The Rabi and E × b models as the j = 0 continuation of E × e

Problem

A twofold degenerate electronic state is coupled linearly to a twofold degenerate vibration (E × e).

(a) Reduce the Hamiltonian to tridiagonal matrices labelled by the vibronic angular momentum j.
(b) Continue these matrices to j = 0 and show that they become the parity chains of the Rabi model.
(c) Obtain the levels of the E × b problem from the j = 0 matrix.
(d) Show that these levels are the Judd baselines for every j ≥ 0.
(e) Find the first Judd point of the Rabi model and its eigenvectors.
(f) Evaluate the results for a model of the cyclobutadiene cation with one b mode.

Premises and conventions

P1. The electronic space consists of two states |+⟩ and |−⟩ that do not depend on the nuclear coordinates. The Pauli matrices σx, σy, σz act on them, with σz|±⟩ = ±|±⟩.

P2. The vibrations are harmonic with one frequency ω, and the vibronic coupling is linear in the coordinates. Energies are in units of ħω and include the zero-point energy. Coordinates and momenta are dimensionless, with [x, px] = i and likewise for the other pairs.

P3. The E × e Hamiltonian, extended by a static splitting 2Δ, is

H = ½(px² + py² + x² + y²) + k(xσx + yσy) + Δσz,   (1)

with k > 0 and Δ real. Put x + iy = ρe^(iφ). At Δ = 0 the adiabatic potentials are ½ρ² ± kρ. They intersect conically at ρ = 0, and the lower one has its minimum −k²/2 at ρ = k.

P4. The E × b and Rabi Hamiltonians contain one mode, q = (a + a†)/√2, with momentum p and [a, a†] = 1:

H_b = ½(p² + q²) + kqσx,   (2)

H_R = a†a + ½ + g(a + a†)σx + Δσz.   (3)

Throughout, k = √2 g. Then kq = g(a + a†), and H_b is H_R at Δ = 0.

Two theorems are used besides standard complex analysis.

T1 (Carleman). A real symmetric tridiagonal matrix with off-diagonal elements bₙ > 0 and Σ 1/bₙ = ∞ defines a self-adjoint operator. Its eigenvectors are the square-summable solutions of its three-term recurrence.

T2. If the coefficient matrix of a linear first-order system of differential equations has at most a simple pole at a point, every formal power-series solution about that point converges near it. Solutions continue analytically along any path that avoids the poles.

Solution

(a) The E × e matrix

Step 1. Circular quanta. Let a₁ and a₂ be the lowering operators of the x and y oscillators, and define

a₊ = (a₁ − ia₂)/√2,   a₋ = (a₁ + ia₂)/√2.

These are two independent boson operators, with number operators n₊ and n₋. Substitution gives x + iy = a₊† + a₋, the oscillator energy n₊ + n₋ + 1, and the vibrational angular momentum ℓ = x py − y px = n₊ − n₋. Since xσx + yσy = (x + iy)|−⟩⟨+| + (x − iy)|+⟩⟨−|, equation (1) becomes

H = n₊ + n₋ + 1 + Δσz + k(a₊† + a₋)|−⟩⟨+| + k(a₊ + a₋†)|+⟩⟨−|.   (4)

Step 2. The conserved quantity. The first coupling term raises ℓ by 1 and lowers σz/2 by 1. The second does the reverse, and the remaining terms change neither. Hence J = ℓ + σz/2 commutes with H. Because ℓ is an integer, the eigenvalues of J are ±1/2, ±3/2, and so on.

The exchange of a₊ with a₋ together with that of |+⟩ with |−⟩ turns J into −J and Δ into −Δ, and leaves the rest of (4) unchanged. It therefore suffices to treat J = j > 0. The sector J = −j follows by reversing the sign of Δ.

Step 3. The basis of one sector. Put m = j + ½. In the sector J = j the state |+⟩ goes with ℓ = m − 1, and |−⟩ goes with ℓ = m. With r = 0, 1, 2, … the states of the sector can be numbered by a single index n, equal to 2r or 2r + 1:

|2r⟩ = |+; n₊ = m − 1 + r, n₋ = r⟩,
|2r + 1⟩ = |−; n₊ = m + r, n₋ = r⟩.   (5)

In both lines n₊ + n₋ + 1 = m + n and σz = (−1)ⁿ.

Step 4. The matrix elements. The first coupling term of (4) annihilates the odd states. On an even state it gives

k(a₊† + a₋)|−⟩⟨+| acting on |2r⟩ = k√(m + r) |2r + 1⟩ + k√r |2r − 1⟩.

The second coupling term is its adjoint. The matrix is thus tridiagonal, with diagonal elements dₙ and with elements bₙ between |n⟩ and |n + 1⟩:

dₙ = m + n + (−1)ⁿΔ,
bₙ = k√(m + r) for n = 2r,
bₙ = k√(r + 1) for n = 2r + 1.   (6)

Call this matrix T(j, Δ). Its upper left corner is

m + Δ     k√m          0            0
k√m       m + 1 − Δ    k            0
0         k            m + 2 + Δ    k√(m + 1)
0         0            k√(m + 1)    m + 3 − Δ

The E × e matrix proper is T(j, 0). The splitting adds +Δ and −Δ alternately on its diagonal.

(b) Continuation to j = 0

Step 5. One formula for the off-diagonal elements. Insert k = √2 g and m = j + ½ in (6). For n = 2r the element is g√(n + 1 + 2j), and for n = 2r + 1 it is g√(n + 1). Both cases are covered by

dₙ = n + j + ½ + (−1)ⁿΔ,   bₙ = g√νₙ₊₁,
νₙ = n + j[1 − (−1)ⁿ].   (7)

Equation (7) defines T(j, Δ) for every real j ≥ 0. As 0 < bₙ ≤ g√(n + 1 + 2j), the sum Σ 1/bₙ diverges, and by T1 the matrix is self-adjoint for each such j. The value j = 0, or m = ½, would require ℓ = ∓½ in (5). It is therefore a continuation of the matrix in its parameter and is not a sector of (1).

At j = 0 the difference between even and odd n in νₙ disappears, and T(0, Δ) has the elements

dₙ = n + ½ + (−1)ⁿΔ,   bₙ = g√(n + 1).   (8)

Step 6. The parity chains of the Rabi model. Define the parity Π = σz(−1)^(a†a). The coupling term of (3) changes the number of quanta by one and reverses σz, so it conserves Π. The other terms are diagonal in both quantities. Hence Π commutes with H_R.

The states of parity η = ±1 are those with n quanta and σz = η(−1)ⁿ, one for each n = 0, 1, 2, …. Since ⟨n + 1|a†|n⟩ = √(n + 1), the matrix of H_R in this chain has the elements

dₙ = n + ½ + η(−1)ⁿΔ,   bₙ = g√(n + 1).   (9)

Comparison with (8) gives the result of part (b): the Rabi chain of parity η is T(0, ηΔ). By Step 2 the sectors J = +j and J = −j have the matrices T(j, Δ) and T(j, −Δ). The two parity chains are therefore the continuations of these two sectors.

Step 7. The same limit in coordinates. Write a state of the sector j as

ρ^(−1/2) [χ₊(ρ) e^(i(j − ½)φ) |+⟩ + χ₋(ρ) e^(i(j + ½)φ) |−⟩].

The factor ρ^(−1/2) turns the kinetic energy into −½ d²/dρ² + (ℓ² − ¼)/(2ρ²). With ℓ = j − σz/2 one has ℓ² − ¼ = j² − jσz. The factors e^(±iφ) in the coupling convert one angular function into the other. On the pair (χ₊, χ₋) the Hamiltonian is thus

−½ d²/dρ² + ½ρ² + kρσx + Δσz + (j² − jσz)/(2ρ²).   (10)

At Δ = 0 the adiabatic states are the eigenstates of σx in (10), and the term −jσz/(2ρ²) is the non-adiabatic coupling between them. Setting j = 0 removes this coupling together with the centrifugal term j²/(2ρ²). What remains is the differential expression of (3), with ρ in place of q.

(c) The E × b levels

Step 8. At Δ = 0 the elements (8) are those of a single oscillator with a linear force:

T(0, 0) = a†a + ½ + g(a + a†) = (a† + g)(a + g) + ½ − g².

The operator a + g is the image of a under a unitary displacement, so (a† + g)(a + g) has the eigenvalues 0, 1, 2, …. The levels are

Eₙ = n + ½ − g² = n + ½ − k²/2.   (11)

At Δ = 0 both parity chains equal T(0, 0), so each level of H_b is twofold degenerate.

Equation (2) confirms this directly. There σx is conserved, and for σx = ±1 the Hamiltonian is ½p² + ½(q ± k)² − k²/2. Each of these two displaced oscillators has the levels (11), for any k.

(d) The Judd baselines

Step 9. From the matrix to differential equations. An eigenvector of T(j, Δ) with components cₙ and energy E obeys

bₙ₋₁cₙ₋₁ + (dₙ − E)cₙ + bₙcₙ₊₁ = 0,

where the first term is absent for n = 0. Put cₙ = √(ν₁ν₂…νₙ) uₙ, with c₀ = u₀ and u₋₁ = 0. Division by the square root leaves

g uₙ₋₁ + [n + j + ½ + (−1)ⁿΔ − E]uₙ + gνₙ₊₁uₙ₊₁ = 0.   (12)

Because gνₙ₊₁ > 0, the choice u₀ = 1 fixes all uₙ for any E. Introduce the series f(z) = Σ uₙzⁿ and h(z) = f(−z). Term by term,

Σ uₙ₋₁zⁿ = zf,   Σ n uₙzⁿ = zf′,   Σ (−1)ⁿuₙzⁿ = h,
Σ νₙ₊₁uₙ₊₁zⁿ = f′ + j(f − h)/z.

Multiply (12) by zⁿ, sum over n, and abbreviate s = E + g² − ½. This gives the first equation below. The second is the first with z replaced by −z:

(z + g)f′ + (gz + g² + j − s + gj/z)f + (Δ − gj/z)h = 0,   (13a)

(z − g)h′ + (−gz + g² + j − s − gj/z)h + (Δ + gj/z)f = 0.   (13b)

Now regard (13) as a system for two independent functions. Solved for f′ and h′, it has at most simple poles, at z = 0 and z = ±g. If (f(z), h(z)) is a solution, so is (h(−z), f(−z)). The behaviour at z = g is therefore the mirror image of that at z = −g.

Step 10. Expansion about z = −g. Put t = z + g. Then gj/z = −j − jt/g − …, and (13) becomes

t f′ + [−s + (g − j/g)t + …]f + [Δ + j + jt/g + …]h = 0,   (14a)

(t − 2g)h′ + [2g² + 2j − s + …]h + [Δ − j + …]f = 0,   (14b)

where the dots stand for higher powers of t. In the constant part of the coefficient of f in (14a), the term j has cancelled against gj/z.

Insert f = Σ fₙtⁿ and h = Σ hₙtⁿ. The order tⁿ of (14b) gives hₙ₊₁ in terms of coefficients with index up to n. The order tⁿ of (14a) has the form

(n − s)fₙ + (Δ + j)hₙ + (terms with index below n) = 0.   (15)

If s is not one of 0, 1, 2, …, then h₀ fixes every coefficient. The solutions holomorphic at z = −g then form a one-dimensional space.

If s equals an integer N ≥ 0, the coefficient fₙ with n = N drops out of (15). That equation becomes a condition K(N)h₀ = 0, where K(N) depends on g, Δ and j. When K(N) = 0, both h₀ and the coefficient that dropped out are free. By T2 the two resulting series converge, so every solution of (13) is holomorphic at z = −g.

The energies with s = N are called the Judd baselines. A set of parameters with K(N) = 0 is called a Judd point on baseline N. From the definition of s, the baselines are

E = N + ½ − g² = N + ½ − k²/2,   N = 0, 1, 2, ….   (16)

They contain neither j nor Δ, and they coincide with the E × b levels (11).

Step 11. At a Judd point the baseline energy is an eigenvalue. Take the series f(z) generated by (12) at the energy (16). The pair (f(z), f(−z)) solves (13) formally, so by T2 it converges near z = 0. At a Judd point every solution is holomorphic at z = −g and, by the mirror symmetry, at z = g. Hence f continues to an entire function.

For |z| ≥ 2g the coefficients of the system solved for f′ and h′ are bounded. Grönwall's inequality along rays then gives |f(z)| ≤ C e^(A|z|) with positive constants A and C. Cauchy's estimate on the circle |z| = n/A gives |uₙ| ≤ C(eA/n)ⁿ for n ≥ 1. Since νₙ ≤ (1 + 2j)n, the product ν₁ν₂…νₙ is at most (1 + 2j)ⁿnⁿ, and

|cₙ|² ≤ C² [(1 + 2j)e²A²/n]ⁿ.

The right side is summable by the root test. By T1 the cₙ form an eigenvector of T(j, Δ), with the energy (16).

(e) The first Judd point

Step 12. The baseline N = 0. With s = 0, the order t⁰ of (14a) reads (Δ + j)h₀ = 0. Thus K(0) = Δ + j. At j = 0 it vanishes for Δ = 0 and for no other Δ, so the Rabi model with Δ ≠ 0 has no Judd point on the lowest baseline.

Step 13. The baseline N = 1. Set s = 1 and h₀ = 1. The order t⁰ of (14a) gives

f₀ = Δ + j.

The order t⁰ of (14b) is −2g h₁ + 2g² + 2j − 1 + (Δ − j)f₀ = 0, so

h₁ = (2g² + 2j − 1 + Δ² − j²)/(2g).

In the order t¹ of (14a) the two terms in f₁ cancel, and the remainder is

K(1) = (g − j/g)f₀ + (Δ + j)h₁ + j/g.

Insert f₀ and h₁ and multiply by 2g. In the factor that multiplies Δ + j, the terms −2j and +2j cancel, and the Judd condition is

2g K(1) = (Δ + j)(4g² + Δ² − j² − 1) + 2j = 0.   (17)

For the E × e problem proper, Δ = 0 and j > 0, this reduces to 2k² = j² − 1. The sector j = 3/2, for instance, has the level E = 3/2 − k²/2 at k² = 5/8.

At j = 0, equation (17) reduces to Δ(4g² + Δ² − 1) = 0. The root Δ = 0 is the E × b level n = 1 of (11). The other factor gives the first Judd point of the Rabi model:

4g² + Δ² = 1,   E = 3/2 − g².   (18)

A real Δ ≠ 0 satisfies it when g < ½. The condition is even in Δ, so it holds for T(0, Δ) and T(0, −Δ) together. The level (18) therefore occurs in both parity chains.

Step 14. The eigenvectors. For j = 0, s = 1 and parity η, equation (13a) with h(z) = f(−z) reads

(z + g)f′(z) + (gz + g² − 1)f(z) + ηΔ f(−z) = 0.

Try

f(z) = (2gz + 1 − 2g²)e^(−gz) + ηΔ e^(gz).   (19)

The first two terms of the equation give (4g² − 1)e^(−gz) + ηΔ(2gz + 2g² − 1)e^(gz). The third gives Δ²e^(−gz) + ηΔ(−2gz + 1 − 2g²)e^(gz). The parts with e^(gz) cancel, and the sum is (4g² + Δ² − 1)e^(−gz). It vanishes under the condition (18), which is thereby confirmed a second way.

At j = 0 one has cₙ = √(n!) uₙ. Expanding (19) in powers of z gives the unnormalised eigenvectors

cₙ = [gⁿ/√(n!)] [(−1)ⁿ(1 − 2g² − 2n) + ηΔ],   η = ±1.   (20)

No expansion in k or Δ was made in parts (a) to (e). The results hold under P1 to P4 for every k > 0 and real Δ, subject to the conditions stated with each.

(f) A model of the cyclobutadiene cation with one b mode

Step 15. The model. Take three independent π electrons on a square of four sites, numbered 1 to 4 around the ring, with one orthonormal orbital on each site. Let the hopping element be −(τ − λq) on the bonds 12 and 34, and −(τ + λq) on the bonds 23 and 41, with τ > 0. The harmonic coordinate q describes a rectangular distortion. It changes sign under a quarter turn, so it is a b mode. A static potential adds the energy +ε on sites 1 and 3 and −ε on sites 2 and 4.

The orbitals (1, 0, 1, 0)/√2 and (0, 1, 0, 1)/√2 span an invariant subspace. In it the diagonal elements are ±ε and the off-diagonal element is −2τ, so its energies ±√(4τ² + ε²) do not depend on q. Two electrons are placed in the lower of these levels, and their constant energy is dropped.

The third electron is placed in the subspace of

|+⟩ = (1, 0, −1, 0)/√2,   |−⟩ = (0, 1, 0, −1)/√2.

The one-electron Hamiltonian sends |+⟩ to ε|+⟩ + 2λq|−⟩, and |−⟩ to 2λq|+⟩ − ε|−⟩. On this pair it equals 2λqσx + εσz. Adding the oscillator energy and dividing by ħω gives (3), with

k = 2λ/(ħω),   g = √2 λ/(ħω),   Δ = ε/(ħω).

Step 16. Numbers. Assume ħω = 150 meV and λ = 45 meV. Both are assumed parameters, and the following values are those of the model. They give k = 0.600 and g² = 0.180. The Jahn-Teller stabilisation energy is ħωk²/2 = 27.0 meV.

At ε = 0 the model is E × b. By (11) its two lowest doublets lie at 48.0 meV and 198.0 meV, and these are also the baselines N = 0 and N = 1.

Since g < ½, the first Judd point exists. By (18) it lies at the site energy

ε_J = ħω√(1 − 4g²) = √[(ħω)² − 8λ²] = 79.4 meV.

Diagonalising the two chains T(0, ηΔ), each cut off after 24 rows and columns, gives the following energies in meV.

ε (meV) | lowest, η = +1 | lowest, η = −1 | second, η = +1 | second, η = −1
0 | 48.0 | 48.0 | 198.0 | 198.0
40 | 69.7 | 16.7 | 191.8 | 203.1
79.4 | 72.7 | -18.1 | 198.0 | 198.0
120 | 55.8 | -55.9 | 220.8 | 181.3

The first row reproduces the E × b levels (11). At ε = 40 meV the second level of the chain η = +1 lies below that of the chain η = −1, and at ε = 120 meV it lies above. At ε_J = 79.4 meV the two meet at ħω(3/2 − g²) = 198.0 meV, the energy of the first excited E × b doublet.

The site energy ε runs from 0 to 120 meV in the plot, which shows the second level of each parity chain at fixed ħω = 150 meV and λ = 45 meV. The two levels start together on the baseline N = 1 as the E × b doublet, split to opposite sides of it, and cross exactly on it at ε_J = 79.4 meV. These two meetings are the roots Δ = 0 and Δ = √(1 − 4g²) of the Judd condition (17) at j = 0.

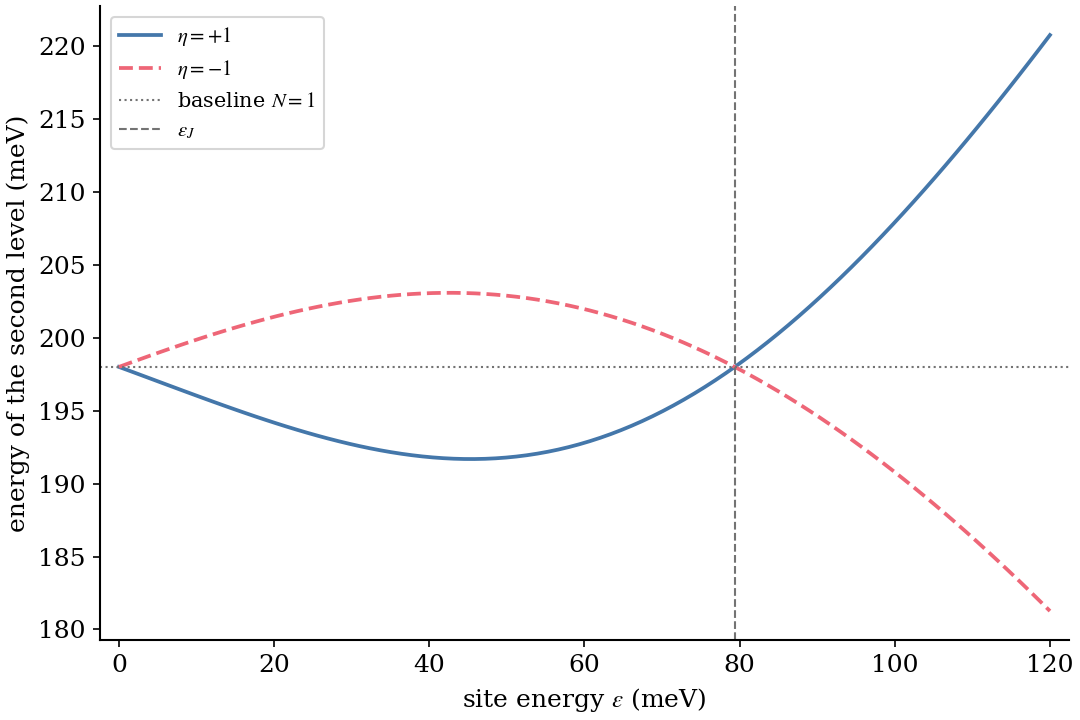

